\section*{Elastic repulsion between identical adatoms}

\textbf{Problem.} Two identical adatoms sit a distance $d$ apart on the flat surface of an elastic solid. Each one loads the surface with an isotropic in-plane force dipole of strength $A$. (a) Find the response of the surface to a periodic tangential load. (b) Express the interaction energy by the loads. (c) Evaluate it at large $d$ and show that it is repulsive. (d) Confirm the result in real space. (e) Evaluate it for a model of Al adatoms on Al(111).

\subsection*{Premises and conventions}

\begin{enumerate}
\item The solid fills $z<0$. It is homogeneous, linear and elastically isotropic, with Young modulus $Y>0$, Poisson ratio $-1<\nu<1/2$ and shear modulus $G=Y/[2(1+\nu)]$.
\item Vectors $\mathbf r=(x,y)$ and $\mathbf k$ lie in the surface, and $r=|\mathbf r|$, $k=|\mathbf k|$. Greek indices run over $x,y$, and repeated indices are summed.
\item Adatom $n$, at $\mathbf R_n$, exerts on the solid the tangential force per area
\begin{equation}
\mathbf f_n(\mathbf r)=A\,\nabla\rho_s(\mathbf r-\mathbf R_n),\qquad
\rho_s(\mathbf r)=\frac{s}{2\pi (r^2+s^2)^{3/2}} .
\end{equation}
There is no normal load. The length $s$ is the radius of the dipole, and $d=|\mathbf R_1-\mathbf R_2|$.
\item The force densities stay fixed when the surface deforms. The displacement vanishes deep in the solid.
\item $U$ denotes the elastic part of the interaction energy, with its zero at infinite separation.
\end{enumerate}

The density $\rho_s$ has unit integral. Integration by parts therefore gives the first moments of the force about the adatom,
\begin{equation}
\int x_\alpha f_\beta\,d^2r=-A\,\delta_{\alpha\beta}.
\end{equation}
This fixes the meaning of $A$, which has the dimension of an energy. For $A>0$ the forces point towards the adatom, and for $A<0$ they point away from it. The net force is zero.

Fourier transforms follow the convention
\begin{equation}
\hat g(\mathbf k)=\int g(\mathbf r)\,e^{-i\mathbf k\cdot\mathbf r}d^2r,\qquad
g(\mathbf r)=\int\frac{d^2k}{(2\pi)^2}\,\hat g(\mathbf k)\,e^{i\mathbf k\cdot\mathbf r}.
\end{equation}
Lipschitz's integral, valid for $\eta>0$, is
\begin{equation}
\int_0^\infty e^{-\eta k}J_0(kr)\,dk=\frac{1}{\sqrt{\eta^2+r^2}} .
\end{equation}
Its negative derivative with respect to $\eta$, taken at $\eta=s$, is
\begin{equation}
\int_0^\infty k\,e^{-sk}J_0(kr)\,dk=\frac{s}{(r^2+s^2)^{3/2}}=2\pi\rho_s(r).
\end{equation}
Since the angular integral of $e^{i\mathbf k\cdot\mathbf r}$ is $2\pi J_0(kr)$, this equation says that $\hat\rho_s=e^{-sk}$. Hence
\begin{equation}
\hat{\mathbf f}_n(\mathbf k)=iA\,\mathbf k\,e^{-sk}e^{-i\mathbf k\cdot\mathbf R_n}.
\end{equation}
Each Fourier component of the load is parallel to its wave vector. The response to such longitudinal loads therefore suffices.

\subsection*{(a) Response to a longitudinal load}

Put the $x$ axis along $\mathbf k$ and apply the tangential load $f_x=\tau e^{ikx}$ with $k>0$. The equilibrium equation in the solid is
\begin{equation}
(1-2\nu)\nabla^2\mathbf u+\nabla(\nabla\cdot\mathbf u)=0 ,
\end{equation}
where $\nabla$ here includes $\partial_z$. The component $u_y$ decouples and carries no load, so $u_y=0$. Write
\begin{equation}
u_x=a(z)e^{ikx},\qquad u_z=i\,b(z)e^{ikx}.
\end{equation}

The divergence of the equilibrium equation gives $2(1-\nu)\nabla^2(\nabla\cdot\mathbf u)=0$. Its Laplacian then gives $\nabla^4\mathbf u=0$, so both amplitudes obey $(d^2/dz^2-k^2)^2a=0$ and the same for $b$. The solutions that vanish as $z\to-\infty$ are
\begin{equation}
a=(P+Qkz)e^{kz},\qquad b=(R+Skz)e^{kz}.
\end{equation}

The second derivatives satisfy $a''-k^2a=2Qk^2e^{kz}$ and $b''-k^2b=2Sk^2e^{kz}$. The divergence is $i(ka+b')e^{ikx}$, with
\begin{equation}
ka+b'=k\,e^{kz}\left[P+R+S+(Q+S)kz\right].
\end{equation}
The $x$ component of the equilibrium equation becomes
\begin{equation}
2(1-2\nu)Q-\left[P+R+S+(Q+S)kz\right]=0 .
\end{equation}
It holds at every depth, so
\begin{equation}
S=-Q,\qquad P+R=(3-4\nu)Q .
\end{equation}
The $z$ component reads $2(1-2\nu)S+P+R+S=0$ and is then satisfied as well.

Two boundary conditions at $z=0$ fix the remaining constants. The outward normal is $+z$, so the applied tangential force per area equals $\sigma_{xz}$, while $\sigma_{zz}=0$. Hooke's law gives
\begin{equation}
\sigma_{zz}=2G\left[\frac{\nu}{1-2\nu}\nabla\cdot\mathbf u+\partial_zu_z\right],\qquad
\sigma_{xz}=G(\partial_zu_x+\partial_xu_z).
\end{equation}
At the surface $ka+b'=2(1-2\nu)kQ$ and $b'=k(R+S)$. The condition $\sigma_{zz}=0$ therefore reads
\begin{equation}
2\nu Q+R-Q=0,
\end{equation}
so that
\begin{equation}
R=(1-2\nu)Q,\qquad P=2(1-\nu)Q .
\end{equation}
The tangential condition is
\begin{equation}
\tau=G(a'-kb)\big|_{z=0}=Gk(P+Q-R)=2GkQ .
\end{equation}
Hence $Q=\tau/(2Gk)$, and the tangential displacement of the surface is
\begin{equation}
u_x(z=0)=P\,e^{ikx}=\frac{(1-\nu)\tau}{Gk}e^{ikx}=\frac{2(1-\nu^2)}{Yk}\,\tau e^{ikx}.
\end{equation}
The last step uses $Y=2G(1+\nu)$. Because the solid is isotropic, the same factor applies to every direction of $\mathbf k$:
\begin{equation}
\hat{\mathbf u}_n(\mathbf k)=\frac{2(1-\nu^2)}{Yk}\,\hat{\mathbf f}_n(\mathbf k),
\end{equation}
where $\mathbf u_n$ is the tangential surface displacement caused by adatom $n$.

\subsection*{(b) Energy of two fixed loads}

For a total load $\mathbf f$ the potential energy of solid and loads is
\begin{equation}
\Pi[\mathbf u]=E_{\rm el}[\mathbf u]-\int\mathbf f\cdot\mathbf u\,d^2r ,
\end{equation}
where the strain energy $E_{\rm el}$ is quadratic in $\mathbf u$. Equilibrium makes $\Pi$ stationary. For the variation $\mathbf u\to(1+\epsilon)\mathbf u$ the term linear in $\epsilon$ must vanish:
\begin{equation}
2E_{\rm el}-\int\mathbf f\cdot\mathbf u\,d^2r=0 .
\end{equation}
At equilibrium, therefore,
\begin{equation}
\Pi=-\frac12\int\mathbf f\cdot\mathbf u\,d^2r .
\end{equation}

Insert $\mathbf f=\mathbf f_1+\mathbf f_2$ and, by linearity, $\mathbf u=\mathbf u_1+\mathbf u_2$. The terms with equal indices are the energies of the separate adatoms and do not depend on $d$. The two mixed terms are equal by Betti's reciprocal theorem, which holds for two equilibrium states of one linear elastic body. The interaction energy is thus
\begin{equation}
U=-\int\mathbf f_1\cdot\mathbf u_2\,d^2r .
\end{equation}
The sign deserves care. The mixed part of $E_{\rm el}$ is $-U$, and the mixed part of the load potential is $+2U$. Their sum is $U$, so the strain energy by itself would give the wrong sign.

\subsection*{(c) Evaluation}

Parseval's theorem for the real fields $\mathbf f_1$ and $\mathbf u_2$ gives
\begin{equation}
U=-\int\frac{d^2k}{(2\pi)^2}\,\hat{\mathbf f}_1^{*}\cdot\hat{\mathbf u}_2
=-\frac{2(1-\nu^2)A^2}{Y}\int\frac{d^2k}{(2\pi)^2}\,k\,e^{-2sk}e^{i\mathbf k\cdot(\mathbf R_1-\mathbf R_2)} .
\end{equation}
Here the product of the two loads supplies $A^2k^2$, and the response supplies $1/k$. The angular integration yields $2\pi J_0(kd)$, so
\begin{equation}
U=-\frac{(1-\nu^2)A^2}{\pi Y}\int_0^\infty k^2e^{-2sk}J_0(kd)\,dk .
\end{equation}

The radial integral is the second derivative of Lipschitz's integral with respect to $\eta$, taken at $\eta=2s$:
\begin{equation}
\frac{d^2}{d\eta^2}\frac{1}{\sqrt{\eta^2+d^2}}=\frac{2\eta^2-d^2}{(\eta^2+d^2)^{5/2}} .
\end{equation}
Differentiation under the integral is allowed because $|J_0|\le1$ and the exponential makes the integrals converge uniformly near $\eta=2s>0$. The energy for dipoles of radius $s$ is
\begin{equation}
U=\frac{(1-\nu^2)A^2}{\pi Y}\,\frac{d^2-8s^2}{(d^2+4s^2)^{5/2}} .
\end{equation}
With $w=s/d$ this is
\begin{equation}
U=\frac{(1-\nu^2)A^2}{\pi Yd^3}\,\frac{1-8w^2}{(1+4w^2)^{5/2}}
=\frac{(1-\nu^2)A^2}{\pi Yd^3}\left[1-18w^2+O(w^4)\right].
\end{equation}
For $d\gg s$ the bracket tends to one, and
\begin{equation}
\boxed{\,U(d)=\frac{(1-\nu^2)A^2}{\pi Y d^3}\,}
\end{equation}

The premises give $Y>0$ and $1-\nu^2>0$. Hence $U>0$ for either sign of $A\neq0$. The force along the line that separates the adatoms is
\begin{equation}
-\frac{dU}{dd}=\frac{3U}{d}>0 ,
\end{equation}
so it drives them apart: the interaction is repulsive.

How far apart must the adatoms be for the boxed law to hold? The plot shows the energy for dipoles of radius $s$, divided by the boxed point-dipole result, against $d/s$; this ratio does not depend on $A$, $Y$ or $\nu$. It is negative below $d=$ 2.83 $s$, reaches 0.83 at $d=$ 10 $s$ and approaches one from below at larger separations.

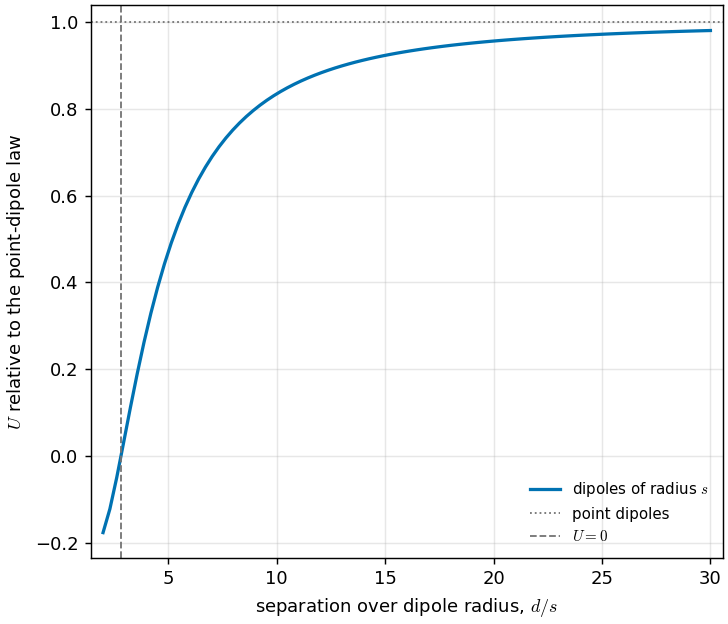

\subsection*{(d) Confirmation in real space}

Cerruti's solution for a tangential point force on the same half-space gives the surface displacement $u_\alpha=G_{\alpha\beta}F_\beta$, with
\begin{equation}
G_{\alpha\beta}(\mathbf r)=\frac{1+\nu}{\pi Y}\left[\frac{(1-\nu)\delta_{\alpha\beta}}{r}+\frac{\nu x_\alpha x_\beta}{r^3}\right].
\end{equation}
In the point limit $s\to0$, adatom 2 at the origin produces $u_\alpha=A\,\partial_\beta G_{\alpha\beta}$. The second term drops out for $r>0$, because in two dimensions
\begin{equation}
\partial_\beta\frac{x_\alpha x_\beta}{r^3}=\frac{x_\alpha+2x_\alpha-3x_\alpha}{r^3}=0 .
\end{equation}
What remains is
\begin{equation}
\mathbf u_2=\frac{(1-\nu^2)A}{\pi Y}\nabla\frac1r=-\frac{(1-\nu^2)A}{\pi Y}\,\frac{\mathbf r}{r^3} .
\end{equation}

In the same limit, integration by parts in the interaction energy gives
\begin{equation}
U=-A\int\nabla\delta(\mathbf r-\mathbf R_1)\cdot\mathbf u_2\,d^2r=A\,(\nabla\cdot\mathbf u_2)_{\mathbf r=\mathbf R_1} .
\end{equation}
With $\nabla^2(1/r)=1/r^3$ in two dimensions, this reproduces the boxed result.

The form $A\,\nabla\cdot\mathbf u_2$ also explains the sign. An adatom with $A>0$ pulls the surface towards itself. The inward displacement falls as $1/r^2$, and its surface divergence is positive, so the surface at the second adatom is stretched. The second adatom pulls inward too, and this stretch opposes its pull and raises the energy. For $A<0$ both the strain and the load change sign, and their product stays the same.

\subsection*{(e) Numerical illustration: Al adatoms on Al(111)}

The compiled room-temperature stiffnesses of fcc Al listed by Blaschke are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. The half-space of the model is given the Voigt averages of these constants. They follow when the isotropic stiffness tensor is required to have the same two full contractions as the cubic one:
\begin{equation}
C_{iijj}=3C_{11}+6C_{12}=9\kappa,\qquad
C_{ijij}=3C_{11}+6C_{44}=3\kappa+10G,
\end{equation}
where $\kappa$ is the bulk modulus and $i,j$ run over three dimensions. Therefore
\begin{equation}
\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},
\end{equation}
\begin{equation}
Y=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)} .
\end{equation}
The values are $\kappa=$ 75.9 GPa, $G=$ 26.3 GPa, $Y=$ 70.7 GPa and $\nu=$ 0.345.

Each adatom is represented by a point dipole with the assumed strength $A=$ 3 eV. The separation is a continuous variable of the half-space and is set to $d=$ 1 nm. The boxed formula gives

\begin{center}
$U=$ 5.72 meV.
\end{center}

At $T=$ 300 K this is 0.221 of the thermal energy $k_BT$. The repulsion in this model is thus smaller than $k_BT$ at the chosen separation. Because $U$ is proportional to $A^2$, the number belongs to the model with the assumed dipole strength.